# Collapse onto the ion and the asymptotic effective potential

## Statement

Hartree atomic units are used: lengths are in bohr and energies in hartree. An atom has a fixed nucleus of charge $Z$, $N$ electrons, the nonrelativistic Coulomb Hamiltonian and ground-state energy $E$. Removing one electron leaves an ion of net charge $q=Z-N+1$, with orthonormal eigenstates $|n\rangle$ and energies $E_n$. Define

$$I=E_0-E,\quad \kappa=\sqrt{2I},\quad \Delta_n=E_n-E_0,\quad \mathbf D=\sum_{i=2}^{N}\mathbf r_i .$$

Sums over $n$ include the ion's continuum. The static dipole polarizability of the ion and a second dipole sum are

$$\alpha=2\sum_{n\ne0}\frac{|\langle n|D_z|0\rangle|^2}{\Delta_n},\qquad \beta=\sum_{n\ne0}\frac{|\langle n|D_z|0\rangle|^2}{\Delta_n^2}.$$

**Premises.**

1. The ion has a nondegenerate $^1S$ ground state, separated by a gap from its excited states. The atom is in a $^2S$ state with $M_S=+\tfrac12$, and $I>0$.
2. The ground-ion amplitude $f_0(r)$ defined below is positive at large $r$.
3. The multipole expansion may be used term by term under the sums over ion states. The amplitude ratios have expansions in $1/r$ that may be differentiated and summed term by term.

**Result.** Write the wavefunction as $\Psi=\sum_n f_n(\mathbf r)\,|n\rangle$, where $\mathbf r$ is the position of one electron and $\hat{\mathbf r}=\mathbf r/r$. As $r\to\infty$, the ion states coupled to $|0\rangle$ by the dipole operator obey

$$\frac{f_n}{f_0}=-\frac{\langle n|\mathbf D\cdot\hat{\mathbf r}|0\rangle}{\Delta_n r^2}+O(r^{-3}).$$

The remaining excited amplitudes are of higher order, so $\Psi\to f_0(r)|0\rangle$. When both arguments recede, the density matrix satisfies $\gamma(\mathbf r,\mathbf r')/\sqrt{\rho(\mathbf r)\rho(\mathbf r')}\to1$. The potential defined by $(-\tfrac12\nabla^2+v)\sqrt\rho=-I\sqrt\rho$ obeys

$$v(r)=-\frac{Z-N+1}{r}-\frac{\alpha}{2r^4}+O(r^{-6}).$$

Problems 1 to 4 prove these statements. Problems 5 and 6 apply them to the lithium atom.

## Problem 1. The channel equations

Derive the equations for the amplitudes $f_n$ and the large-distance form of $f_0$.

**Solution.** Separate the coordinates of one electron from those of the other $N-1$:

$$H=-\tfrac12\nabla^2-\frac Zr+H_{\rm ion}+\sum_{i=2}^{N}\frac1{|\mathbf r-\mathbf r_i|}.$$

Insert the expansion of $\Psi$ into $H\Psi=E\Psi$ and project onto $\langle n|$. This gives

$$\left[-\tfrac12\nabla^2-\frac Zr+E_n-E\right]f_n+\sum_m\Big\langle n\Big|\sum_i\frac1{|\mathbf r-\mathbf r_i|}\Big|m\Big\rangle f_m=0 .$$

No separate exchange term appears, because the full antisymmetric $\Psi$ has been expanded.

For $r>r_i$ the repulsion has the expansion

$$\frac1{|\mathbf r-\mathbf r_i|}=\frac1r+\frac{\mathbf r_i\cdot\hat{\mathbf r}}{r^2}+O(r^{-3}).$$

Its first term, summed over $N-1$ electrons, is diagonal in the ion states. It changes $-Z/r$ into $-q/r$. The second term couples the channels through $\mathbf D\cdot\hat{\mathbf r}/r^2$.

Spin divides the channels into separate groups. The repulsion is spin-free and symmetric in the ion's electrons, so it conserves the ion's spin. Singlet channels are therefore driven by $f_0$, while triplet channels have no source from $f_0$. The decaying triplet solutions carry the exponent of their own lowest threshold, which lies above $E_0$. Relative to $f_0$ they vanish exponentially. Since $M_S=+\tfrac12$, a singlet ion leaves the separated electron with spin up. The amplitudes $f_n$ below are these spin-up singlet amplitudes.

The total state and the ion ground state both have zero orbital angular momentum, so $f_0$ depends on $r$ alone. The diagonal multipoles of $|0\rangle$ beyond the monopole vanish by spherical symmetry. Thus

$$-\tfrac12\nabla^2f_0=\left(-I+\frac qr-W\right)f_0,$$

$$W=\frac1{r^2}\sum_{n\ne0}\langle0|\mathbf D\cdot\hat{\mathbf r}|n\rangle\frac{f_n}{f_0}+\cdots ,$$

where the dots stand for the higher multipoles. Problem 2 shows that $W=O(r^{-4})$.

Let $\ell=f_0'/f_0$. The equation for $f_0$ becomes

$$\ell'+\ell^2+\frac{2\ell}{r}=\kappa^2-\frac{2q}{r}+2W .$$

Put $\ell=-\kappa+a/r+O(r^{-2})$. The terms in $1/r$ give $-2\kappa a-2\kappa=-2q$, so $a=q/\kappa-1$. Up to a constant factor,

$$f_0(r)\sim r^{q/\kappa-1}e^{-\kappa r}.$$

## Problem 2. Amplitudes of the excited ion

Find the first two terms of $f_n/f_0$ for an ion state that the dipole operator couples to $|0\rangle$.

**Solution.** Write $f_n=f_0g_n$ and $d_n=\langle n|\mathbf D\cdot\hat{\mathbf r}|0\rangle$. The product rule gives

$$-\tfrac12\nabla^2(f_0g_n)=g_n(-\tfrac12\nabla^2f_0)-f_0'\,\partial_rg_n-\tfrac12f_0\nabla^2g_n .$$

Replace $-\tfrac12\nabla^2f_0$ by its expression from Problem 1. The Coulomb terms cancel, and $E_n-E-I=\Delta_n$. The channel equation becomes

$$\Delta_ng_n-\ell\,\partial_rg_n-\tfrac12\nabla^2g_n+\frac{d_n}{r^2}=O(r^{-4}).$$

The right-hand side contains transfers between excited channels. Each such transfer joins an amplitude of order $r^{-2}$ or higher to a coupling of order $r^{-2}$ or higher.

At order $r^{-2}$ the balance is $\Delta_ng_n=-d_n/r^2$. At the next order, use $\ell=-\kappa+O(1/r)$. The derivative term is then $\kappa\,\partial_rg_n$, which equals $2\kappa d_n/(\Delta_nr^3)$ for the leading amplitude. A term in $g_n$ of order $r^{-3}$ must cancel it. Therefore

$$\frac{f_n}{f_0}=-\frac{d_n}{\Delta_nr^2}\left(1+\frac{2\kappa}{\Delta_nr}\right)+O(r^{-4}).$$

A solution of the homogeneous channel equation may be added. It decays with the exponent of a higher threshold and does not alter this expansion in powers of $1/r$.

Ion states with $d_n=0$ are driven by quadrupole or higher couplings, or through other excited channels. Their amplitudes are $O(r^{-3})$.

The minus sign has a direct consequence. To leading order, with the separated electron held at $\mathbf r$, the mean of $\mathbf D\cdot\hat{\mathbf r}$ in the ion is

$$2\,{\rm Re}\sum_{n\ne0}d_n^*g_n=-\frac{\alpha}{r^2}.$$

The ion's electrons are displaced away from the separated electron.

## Problem 3. Density and density matrix

Show that the density matrix factorizes when both arguments recede, and find the first departure from factorization.

**Solution.** Normalize $\Psi$ to one, and let $\gamma(\mathbf r,\mathbf r')$ be the spin-summed density matrix with $\gamma(\mathbf r,\mathbf r)=\rho(\mathbf r)$. Orthonormality of the ion states gives, apart from the exponentially smaller triplet channels,

$$\gamma(\mathbf r,\mathbf r')=N\sum_nf_n(\mathbf r)f_n^*(\mathbf r').$$

Because $|0\rangle$ is spherical, the dipole sum is isotropic:

$$\sum_{n\ne0}\frac{\langle0|D_i|n\rangle\langle n|D_j|0\rangle}{\Delta_n^2}=\beta\,\delta_{ij}.$$

With equal arguments, Problem 2 yields

$$\rho(r)=Nf_0(r)^2\left[1+\frac{\beta}{r^4}+O(r^{-5})\right].$$

The second term is the leading weight of excited ions relative to the ground ion.

For two distant points, introduce the vectors $\mathbf a=\sqrt\beta\,\hat{\mathbf r}/r^2$ and $\mathbf b=\sqrt\beta\,\hat{\mathbf r}'/r'^2$. The leading dipole amplitudes give

$$\frac{\gamma(\mathbf r,\mathbf r')}{\sqrt{\rho(\mathbf r)\rho(\mathbf r')}}\simeq\frac{1+\mathbf a\cdot\mathbf b}{\sqrt{(1+a^2)(1+b^2)}} .$$

Expand the right-hand side to second order in $\mathbf a$ and $\mathbf b$. The departure from factorization is

$$1-\frac{\gamma(\mathbf r,\mathbf r')}{\sqrt{\rho(\mathbf r)\rho(\mathbf r')}}\simeq\frac\beta2\left|\frac{\hat{\mathbf r}}{r^2}-\frac{\hat{\mathbf r}'}{r'^2}\right|^2 .$$

Here both distances grow at a fixed ratio. The expression tends to zero, which proves the factorization. At opposite points with $r=r'$, it equals $2\beta/r^4$.

Both arguments must recede. If $\mathbf r'$ stays fixed while $r\to\infty$, the amplitude at $\mathbf r$ selects the ground ion, and the ratio tends to $\sqrt N f_0(r')/\sqrt{\rho(r')}$. This is below one whenever an excited-ion amplitude is nonzero at $\mathbf r'$.

## Problem 4. The potential for the square root of the density

Derive the potential $v$ through order $r^{-5}$.

**Solution.** The definition of $v$ can be solved for it:

$$v=-I+\frac{\nabla^2\sqrt\rho}{2\sqrt\rho}.$$

Write $\sqrt\rho=\sqrt N f_0w$. Problem 3 gives

$$w=1+\frac{\beta}{2r^4}+O(r^{-5}).$$

The Laplacian of the product gives

$$v=-I+\frac{\nabla^2f_0}{2f_0}+\ell\,\frac{w'}w+\frac{\nabla^2w}{2w}.$$

By Problem 1, the first two terms together equal $-q/r+W$. To find $W$, insert the amplitudes of Problem 2:

$$W=-\frac1{r^4}\sum_{n\ne0}\frac{|d_n|^2}{\Delta_n}-\frac{2\kappa}{r^5}\sum_{n\ne0}\frac{|d_n|^2}{\Delta_n^2}+O(r^{-6}).$$

Spherical symmetry turns the two sums into $\alpha/2$ and $\beta$. Quadrupole channels combine an amplitude $O(r^{-3})$ with a coupling $O(r^{-3})$, so they enter $W$ at order $r^{-6}$. Hence

$$W=-\frac{\alpha}{2r^4}-\frac{2\kappa\beta}{r^5}+O(r^{-6}).$$

The change from $f_0$ to $\sqrt\rho$ supplies another term of order $r^{-5}$:

$$\ell\,\frac{w'}w=(-\kappa)\left(-\frac{2\beta}{r^5}\right)+O(r^{-6})=+\frac{2\kappa\beta}{r^5}+O(r^{-6}).$$

The last term in $v$ is $O(r^{-6})$. The two contributions of order $r^{-5}$ cancel, leaving

$$v(r)=-\frac{Z-N+1}{r}-\frac{\alpha}{2r^4}+O(r^{-6}).$$

The cancellation distinguishes two potentials. The one acting on $f_0$ is $-q/r+W$ and contains $-2\kappa\beta/r^5$; the one acting on $\sqrt\rho$ has no term of that order.

## Problem 5. A model of the Li$^+$ core

Construct a two-electron core model and calculate $\alpha$, $\beta$ and the amplitude for its lowest dipole excitation.

**Solution.** The model core has two independent electrons in the field of an effective charge $\zeta$. Each occupies the normalized orbital $\phi=\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$, with opposite spins.

Choose $\zeta$ by minimizing the energy of the product $\phi(r_1)\phi(r_2)$ with the interacting two-electron Hamiltonian of nuclear charge $Z$. The kinetic energy is $\zeta^2$, and the nuclear attraction is $-2Z\zeta$. The electrostatic potential of one orbital density is

$$\frac1r-\left(\zeta+\frac1r\right)e^{-2\zeta r}.$$

Averaging it over the other density gives $\zeta-\tfrac38\zeta=\tfrac58\zeta$. The variational energy and its minimum are therefore

$$E(\zeta)=\zeta^2-2Z\zeta+\tfrac58\zeta,\qquad \zeta=Z-\tfrac5{16}.$$

For $Z=3$ this gives $\zeta=$ 2.6875.

The dipole sums follow from the response of one electron to a field. Let $h=-\tfrac12\nabla^2-\zeta/r$, with ground energy $-\zeta^2/2$. The first-order function $\chi$ obeys

$$\left(h+\frac{\zeta^2}{2}\right)\chi=-z\phi .$$

Its solution orthogonal to $\phi$ is

$$\chi=-\frac{z}{\zeta^2}\left(1+\frac{\zeta r}{2}\right)\phi ,$$

as direct substitution confirms. Expanding $\chi$ in the eigenstates of $h$ shows that $-2\langle\phi|z|\chi\rangle$ is the polarizability per electron and that $\langle\chi|\chi\rangle$ is the contribution to $\beta$ per electron.

The required averages over $\phi^2$ are $\langle r^2\rangle=3/\zeta^2$, $\langle r^3\rangle=15/(2\zeta^3)$ and $\langle r^4\rangle=45/(2\zeta^4)$. The angular average of $z^2$ is $r^2/3$. Adding both electrons gives

$$\alpha=\frac4{3\zeta^2}\left\langle r^2\left(1+\frac{\zeta r}{2}\right)\right\rangle=\frac9{\zeta^4},$$

$$\beta=\frac2{3\zeta^4}\left\langle r^2\left(1+\frac{\zeta r}{2}\right)^2\right\rangle=\frac{43}{4\zeta^6}.$$

Cross terms between the electrons vanish in $\beta$ because $\langle\phi|\chi\rangle=0$.

Now place the separated electron on the positive $z$ axis. The lowest dipole excitation is the singlet combination of $1s$ and $2p_z$. Choose the phases of both orbitals so that $\langle2p_z|z|1s\rangle$ is positive. The symmetric combination multiplies this one-electron element by $\sqrt2$, so

$$d_{2p}=\frac{2^8}{3^5\zeta},\qquad \Delta_{2p}=\frac38\zeta^2.$$

The leading amplitude is

$$\frac{f_{2p}}{f_0}\simeq-\frac{d_{2p}}{\Delta_{2p}r^2}=-\frac{2^{11}}{3^6\zeta^3r^2}.$$

## Problem 6. The lithium atom

Apply the result to a lithium atom with the core of Problem 5. Find the potential, the excited-core amplitude and the departure from factorization at several distances.

**Solution.** Lithium has $Z=N=3$, so $q=1$. The model uses an assumed ionization energy $I=$ 0.2 hartree. It gives $\kappa=$ 0.632 inverse bohr and

$$f_0(r)\sim r^{p}e^{-\kappa r},\qquad p=\frac1\kappa-1 ,$$

with $p=$ 0.581.

The core formulas give $\alpha=$ 0.173 bohr$^3$, or 0.0256 Å$^3$, and $\beta=$ 0.0285 bohr$^4$. These values belong to the model core. Its asymptotic potential is

$$v(r)=-\frac1r-\frac{9}{2\zeta^4r^4}+O(r^{-6}).$$

The table evaluates the leading terms. Its last column refers to two opposite points at the same distance $r$ from the nucleus.

| $r$ (bohr) | $-1/r$ (eV) | $-\alpha/(2r^4)$ (meV) | $f_{2p}/f_0$ | excited weight $\beta/r^4$ | departure $2\beta/r^4$ |
|---|---|---|---|---|---|
| 5 | −5.44 | −3.76 | −0.00579 | 4.56 × 10⁻⁵ | 9.13 × 10⁻⁵ |
| 8 | −3.40 | −0.573 | −0.00226 | 6.97 × 10⁻⁶ | 1.39 × 10⁻⁵ |
| 12 | −2.27 | −0.113 | −0.00101 | 1.38 × 10⁻⁶ | 2.75 × 10⁻⁶ |

The ratio of the polarization term to the Coulomb term is $\alpha/(2r^3)$. At each listed distance it is below one thousandth.

The $2p$ channel carries a fraction $(d_{2p}/\Delta_{2p})^2/\beta$ of the leading excited weight, equal to 0.734. The rest belongs to higher bound and continuum excitations of the model core.

The departure from factorization falls to zero at $r'=r$ when the two points lie in the same direction, and rises again beyond it; for perpendicular and opposite directions it decreases steadily with $r'$ and stays above zero throughout the range shown. The curves give the leading expression of Problem 3 for the model core, with one point held at $r=$ 8 bohr and the distance $r'$ of the other varied.

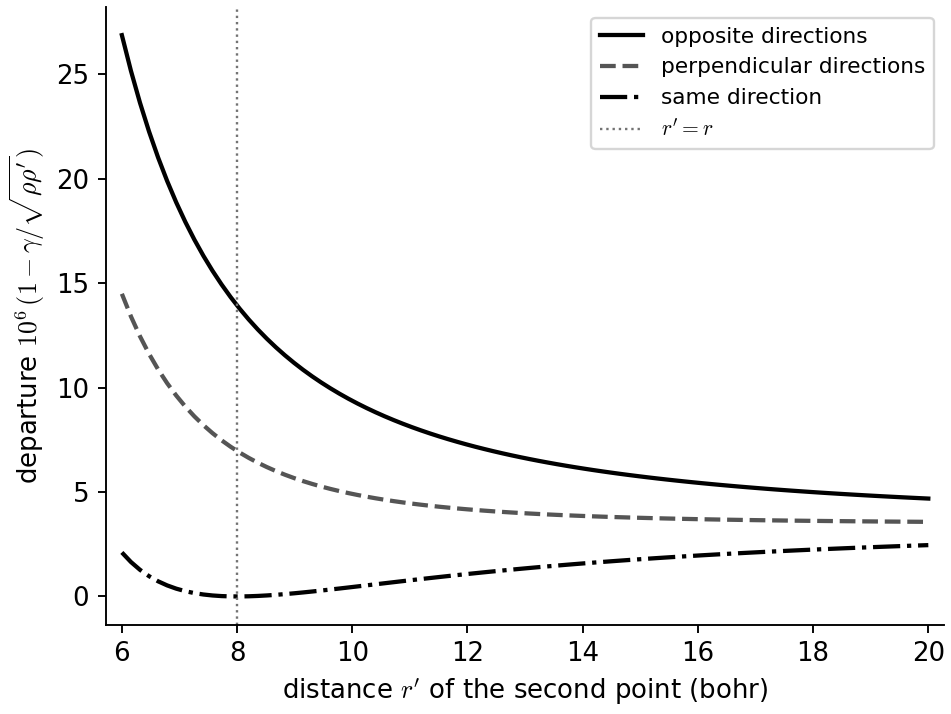

The next term in the $2p$ amplitude multiplies its leading value by $1+2\kappa/(\Delta_{2p}r)$. The added fraction is 0.0934 at $r=$ 5 bohr and 0.0389 at $r=$ 12 bohr. This correction changes the amplitude at order $r^{-3}$, but by Problem 4 it leaves no term of order $r^{-5}$ in the potential for $\sqrt\rho$.

The model atom thus collapses onto its ground-state core as the separated electron recedes. The square root of its density then obeys a one-electron equation with the attraction of a unit charge and the polarization potential of the core.